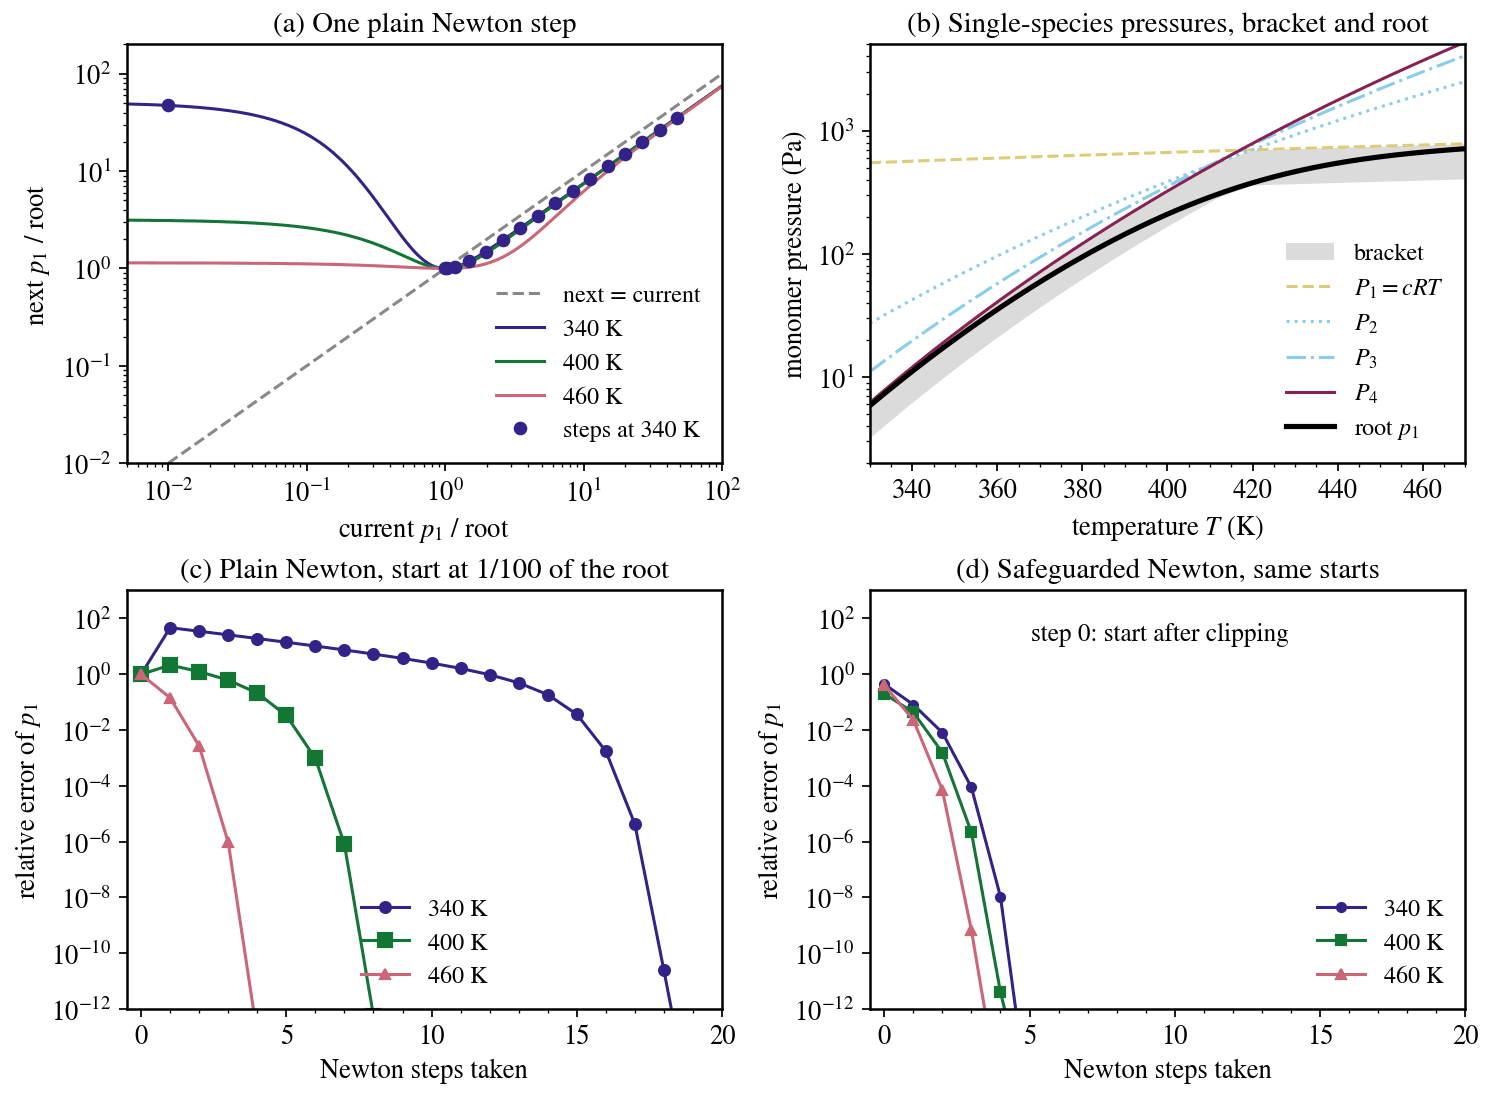

**Prediction: forbid the tetramer, and plain Newton at 340 K gets faster.**

The figure follows a model vapour of monomers, dimers, trimers and tetramers, solved for the monomer pressure $p_1$. In (a), the dots on the right run parallel to the dashed line, so each step shrinks $p_1$ by a fixed factor. Far above the root the tetramer term, $\propto p_1^4$, dominates, and a Newton step on a pure $n$th power removes $1/n$ of the value. The factor is therefore 3/4. The first step lands nearly 50 times too high, so the crawl back takes about $\ln 50/\ln(4/3)\approx 13.6$ steps.

Now delete the tetramer. The cube leads, and the factor becomes 2/3. In (b), the dark red ceiling disappears. At 340 K the next one up is $P_3$, near 20 Pa, and the new root should lie just below it. The first step still lands near the yellow line, about 570 Pa, now only some 28 times too high. The crawl takes $\ln 28/\ln(3/2)\approx 8.2$ steps.

So find where the dark blue curve in (c) begins its plunge: **I predict that the plunge moves about five steps to the left.** Panel (d) should barely change, since clipping to the recomputed bracket keeps $p_1$ within a factor of two of the root, where no long crawl can start.